# Logarithmic on-resistance growth in a GaN switch: the slope per decade is not $b$

## The switch and its readings

A model GaN power transistor rated at 100 V is hard-switched, which here means that during each transition the channel carries current while the drain voltage is still high. Bus voltage, load current, switching frequency and temperature are held fixed. Let $t$ be the accumulated switching time. Let $R$ be the added resistance, that is, the on-resistance minus its fresh value of 10 mΩ, read at a fixed temperature and a fixed delay after turn-on.

The life of the switch ends when $R$ reaches the limit $R_c$ = 2.0 mΩ, which is 20 % of the fresh value. The required life is 50000 h of switching. The three readings below are invented for this exercise, so every number drawn from them belongs to the model switch.

| Reading $i$ | Time $t_i$ (h) | Added resistance $R_i$ (mΩ) |
|---|---|---|
| 1 | 1 | 0.80 |
| 2 | 10 | 1.04 |
| 3 | 100 | 1.28 |

Throughout, $\ln$ is the natural logarithm, $\log_{10}$ is the logarithm to base 10, and a decade is a factor of 10 in time. Under the premises set out in the mended derivation, self-limiting trapping gives the growth law

$$R(t)=b\,\ln\!\left(1+\frac{t}{t_0}\right) \tag{1}$$

and the time to the limit

$$t_c=t_0\left[\exp\!\left(\frac{R_c}{b}\right)-1\right]. \tag{2}$$

The constant $b$ is a resistance and the constant $t_0$ is a time. Both have to be found from the readings.

## A wrong attempt

**The following attempt is wrong. One of its four lines is faulty, and its lifetime and verdict are not to be used.**

**Line W1.** The readings rise by equal steps for equal steps in $\log_{10}t$. Their slope per decade is

$$s=\frac{R_3-R_1}{\log_{10}(t_3/t_1)},$$

which gives $s$ = 0.240 mΩ.

**Line W2.** Equation (1) is logarithmic in time with coefficient $b$, and the slope of the readings on a logarithmic time axis is $s$. The attempt therefore takes $b_w=s$ = 0.240 mΩ, where the subscript $w$ marks its values.

**Line W3.** Requiring Eq. (1) to pass through the last reading fixes the time constant:

$$t_{0w}=\frac{t_3}{\exp(R_3/b_w)-1}.$$

This gives $t_{0w}$ = 0.485 h.

**Line W4.** Equation (2) with these two constants gives

$$t_{cw}=t_{0w}\left[\exp(R_c/b_w)-1\right].$$

The **wrong lifetime** is $t_{cw}$ = 2020 h. It falls short of the required 50000 h, and the attempt rejects the switch.

## The symptom

A check of units cannot expose the fault, because $s$ and $b$ are both resistances. A comparison with the last reading cannot expose it either, because line W3 forces the curve through that point. The test has to use the earlier readings.

The table evaluates Eq. (1) with the constants of the attempt. Its last column repeats line W3 for each reading in turn, using $t_i/[\exp(R_i/b_w)-1]$.

| Time (h) | Reading (mΩ) | Wrong curve (mΩ) | Time constant from this reading (h) |
|---|---|---|---|
| 1 | 0.80 | 0.269 | 0.0370 |
| 10 | 1.04 | 0.738 | 0.133 |
| 100 | 1.28 | 1.28 | 0.485 |

**The fitted curve misses the readings from which it was made.** It lies below both earlier points. Over the last decade it rises by 0.542 mΩ, while the readings rise by 0.240 mΩ. The ratio of the two rises is 2.26, close to $\ln 10$ = 2.303.

The last column shows the same fault in another form. A single curve of the form (1) has a single $t_0$, yet the inferred value grows by a factor of 13.1 between the first reading and the last.

A third check needs no fit. The gap between the last reading and the limit, counted in steps of $s$, is

$$n=\frac{R_c-R_3}{s}, \tag{3}$$

and here $n$ = 3.00. If the readings keep rising by one step per decade, the limit lies $n$ decades beyond $t_3$. The wrong lifetime lies 1.30 decades beyond $t_3$, so it contradicts the slope found in line W1.

## The faulty line

The fault is in **line W2**, which equates two slopes taken against different logarithms. Differentiating Eq. (1) gives

$$\frac{dR}{d\ln t}=t\,\frac{dR}{dt}=b\,\frac{t}{t+t_0}.$$

Since $\ln t=(\ln 10)\log_{10}t$, the slope per decade is

$$\frac{dR}{d\log_{10}t}=b\,(\ln 10)\,\frac{t}{t+t_0}. \tag{4}$$

For $t\gg t_0$ the last factor tends to 1. In that range $b$ is the rise for a factor of $e$ in time, and $s$ is the rise for a factor of 10. The mended line reads

$$s=b\ln 10,\qquad b=\frac{s}{\ln 10}. \tag{5}$$

Line W2 thus makes $b$ too large by the factor $\ln 10$. By Eq. (4), the wrong curve approaches a slope of $s\ln 10$ per decade, which accounts for its excess steepness. Lines W3 and W4 are valid operations applied to this wrong input.

## The mended derivation

### Premises

The model rests on four premises.

1. **Injection over a barrier.** Each switching cycle produces hot channel electrons with energies distributed as $\exp(-E/E_0)/E_0$ for $E\ge 0$, where $E_0$ is a constant. The fraction with energy above a barrier $\Phi$ is then $\exp(-\Phi/E_0)$. With no barrier, a sheet density $\nu$ of electrons would be trapped per cycle. Cycles repeat at frequency $f$, and the trapped sheet density $N$ is treated as a continuous function of time.

2. **Electrostatic feedback.** The trapped electrons form a uniform sheet at a distance $d$ from the two-dimensional electron gas, in a medium of permittivity $\varepsilon$. The electron gas carries the whole compensating charge. The top of the barrier lies at the trap sheet and has the height $\Phi_0$ when the traps are empty.

3. **No release and no shortage of traps.** The traps are empty at $t=0$, trapped electrons stay trapped, and $\nu$ does not depend on $N$.

4. **Linear response of the resistance.** The compensating charge is a loss of channel electrons, and the resistance it adds is taken to be $R=\kappa N$ with a constant $\kappa$.

### The rate law

Let $q$ be the elementary charge. By Gauss's law the field between the sheet and the channel has magnitude $qN/\varepsilon$. It raises the potential energy of an electron at the sheet by $q^2Nd/\varepsilon$, so the barrier is

$$\Phi=\Phi_0+\frac{q^2d}{\varepsilon}\,N.$$

Premises 1 and 3 then give the trapping rate

$$\frac{dN}{dt}=f\nu\,\exp\!\left(-\frac{\Phi_0}{E_0}\right)\exp\!\left(-\frac{q^2d\,N}{\varepsilon E_0}\right).$$

Multiplying by $\kappa$ and substituting $N=R/\kappa$ yields

$$\frac{dR}{dt}=\frac{b}{t_0}\exp\!\left(-\frac{R}{b}\right), \tag{6}$$

with

$$b=\frac{\kappa\,\varepsilon E_0}{q^2d},\qquad t_0=\frac{\varepsilon E_0}{q^2d\,f\nu}\exp\!\left(\frac{\Phi_0}{E_0}\right). \tag{7}$$

Equation (6) expresses the self-limitation: each further $b$ of added resistance divides the trapping rate by $e$. Dividing the rate by 10 takes an added resistance of $b\ln 10$. The initial rate is $b/t_0$.

### Integration

Separating the variables in Eq. (6), with $R=0$ at $t=0$, gives

$$\int_0^R e^{R'/b}\,\frac{dR'}{b}=\int_0^t\frac{dt'}{t_0},\qquad\text{so}\qquad e^{R/b}-1=\frac{t}{t_0}.$$

Solving for $R$ gives Eq. (1), and setting $R=R_c$ gives Eq. (2). The rate falls towards zero while $R$ grows without bound, so any finite limit is reached in a finite time.

With Eq. (5), the same two results can be written in terms of the slope per decade:

$$R=s\,\log_{10}\!\left(1+\frac{t}{t_0}\right),\qquad t_c=t_0\left(10^{R_c/s}-1\right). \tag{8}$$

Thus $b$ belongs with $\ln$ and $e$, and $s$ belongs with $\log_{10}$ and 10. The wrong attempt put $s$ into a power of $e$.

### The constants and the lifetime

Equation (5) gives $b$ = 0.104 mΩ. Passing the curve through the last reading gives $t_0=t_3/[\exp(R_3/b)-1]$ = 4.64 × 10⁻⁴ h. The test that the wrong attempt failed now comes out as follows.

| Time (h) | Reading (mΩ) | Mended curve (mΩ) | Time constant from this reading (h) |
|---|---|---|---|
| 1 | 0.80 | 0.800 | 4.64 × 10⁻⁴ |
| 10 | 1.04 | 1.04 | 4.64 × 10⁻⁴ |
| 100 | 1.28 | 1.28 | 4.64 × 10⁻⁴ |

The curve reproduces all three readings, and the three time constants agree. Equation (2) gives the **mended lifetime, $t_c$ = 1.00 × 10⁵ h**. This is 2.00 times the required life, so the model switch meets the requirement.

Equation (5) used the condition $t\gg t_0$, which can now be checked. The first reading has $t_1/t_0$ = 2150. From Eq. (1), the rise over the decade that starts at time $t$ is

$$R(10t)-R(t)=b\ln 10-b\ln\!\left(1+\frac{9t_0}{t_0+10t}\right).$$

At $t=t_1$ the second term amounts to 0.018 % of the first, and it decreases at later times.

The condition can also be avoided altogether. Dividing the relations $t_i/t_0=e^{R_i/b}-1$ for the last and first readings eliminates $t_0$:

$$\frac{e^{R_3/b}-1}{e^{R_1/b}-1}=\frac{t_3}{t_1}.$$

Solving this equation numerically for $b$ gives a lifetime that differs from the mended value by 0.069 %.

## The size of the error

### In lifetime

For the 100 V switch, the wrong attempt gives 2020 h in place of 1.00 × 10⁵ h. **It understates the lifetime by a factor of 49.6** and reverses the verdict.

A closed form for this factor follows from the ratio of the limit time to the last reading time:

$$\frac{t_c}{t_3}=\frac{e^{R_c/b}-1}{e^{R_3/b}-1}.$$

When both exponentials are large compared with 1, the right side reduces to $\exp[(R_c-R_3)/b]$. Inserting $b=s/\ln 10$ for the mended result and $b_w=s$ for the wrong one, with $n$ from Eq. (3), gives

$$t_c\approx t_3\,10^{\,n},\qquad t_{cw}\approx t_3\,e^{\,n},\qquad \frac{t_c}{t_{cw}}\approx\left(\frac{10}{e}\right)^{n}. \tag{9}$$

Each decade of extrapolation multiplies the error by $10/e$ = 3.68. Put another way, the wrong attempt keeps the fraction $1/\ln 10$ = 0.434 of the decades that separate the last reading from the limit. The table compares Eq. (9) with the full formulas for three limits, using the same readings.

| Limit (mΩ) | $n$ | Wrong lifetime (h) | Mended lifetime (h) | Mended over wrong | $(10/e)^n$ |
|---|---|---|---|---|---|
| 1.5 | 0.917 | 251 | 825 | 3.29 | 3.30 |
| 2.0 | 3 | 2020 | 1.00 × 10⁵ | 49.6 | 49.8 |
| 2.5 | 5.08 | 1.62 × 10⁴ | 1.21 × 10⁷ | 747 | 751 |

The error grows with the limit, so one fixed correction factor cannot repair lifetimes computed for different limits.

### In resistance

At the required life of 50000 h, the mended curve gives an added resistance of 1.93 mΩ, below the limit. The wrong curve gives 2.77 mΩ, above it. The growth after the last reading is overstated by a factor of 2.30, close to $\ln 10$. The slip therefore enters the predicted growth as a multiplier, whereas it enters the lifetime through an exponent.

The two curves cross at the last reading, but only the mended one also passes through the earlier two. Both show Eq. (1) on a logarithmic time axis, the mended curve with $b$ = 0.104 mΩ and $t_0$ = 4.64 × 10⁻⁴ h, the wrong one with $b_w$ = 0.240 mΩ and $t_{0w}$ = 0.485 h. The steeper wrong curve reaches the limit $R_c$ at 2020 h, before the required 50000 h, while the mended curve stays below it until 1.00 × 10⁵ h.

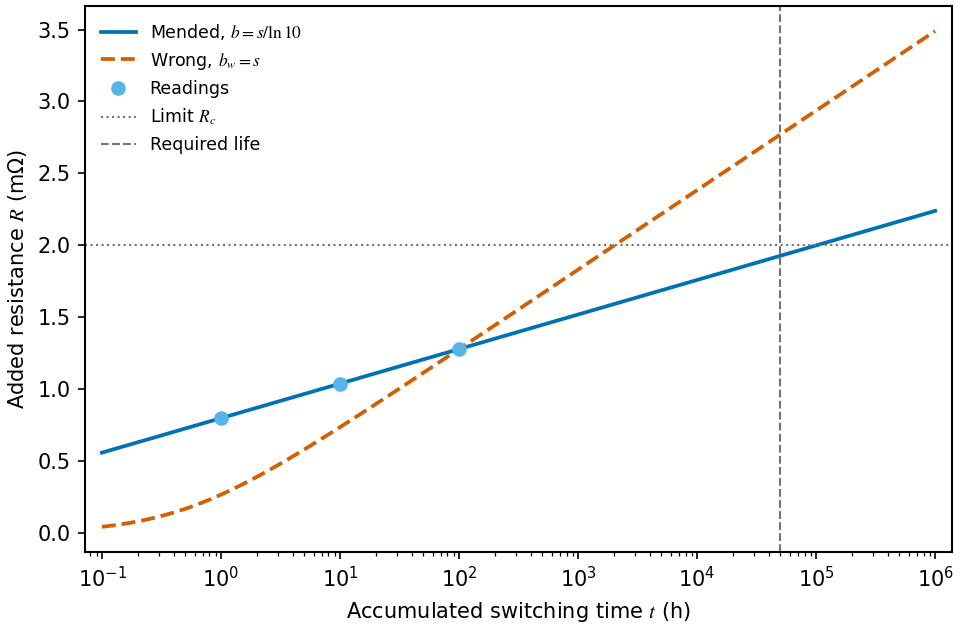

### The margin on the slope

With the last reading held fixed, Eqs. (3) and (9) give

$$\frac{\partial\ln t_c}{\partial\ln s}\approx-\,n\ln 10,$$

which is −6.91 here. The lifetime drops to the required value $t_{\mathrm{req}}$ when the slope reaches $(R_c-R_3)/\log_{10}(t_{\mathrm{req}}/t_3)$ = 0.267 mΩ per decade. That slope is 11.2 % above the slope of the readings. The slip acts as an increase of 130 %, which exceeds this margin.

### The same confusion in reverse

If a correctly fitted $b$ is read as the rise per decade, the limit appears to lie $(R_c-R_3)/b=n\ln 10$ decades beyond the last reading. The lifetime is then overstated by the factor $10^{\,n(\ln 10-1)}$. For this switch the reverse slip gives a wrong lifetime of 8.09 × 10⁸ h, too long by a factor of 8090. The slip of line W2 can thus reject a switch that meets its requirement, and the reverse slip can accept one that does not.

## Range of validity

Equations (1), (2) and (6) hold under premises 1 to 4 at fixed bus voltage, current, frequency and temperature. The lifetime assumes that these premises and conditions persist from the start of switching to $t_c$, including the 3.00 decades beyond the last reading. Equation (5) further requires readings taken at $t\gg t_0$. Equation (9) requires in addition that $e^{R_3/s}\gg 1$ and $R_c>R_3$.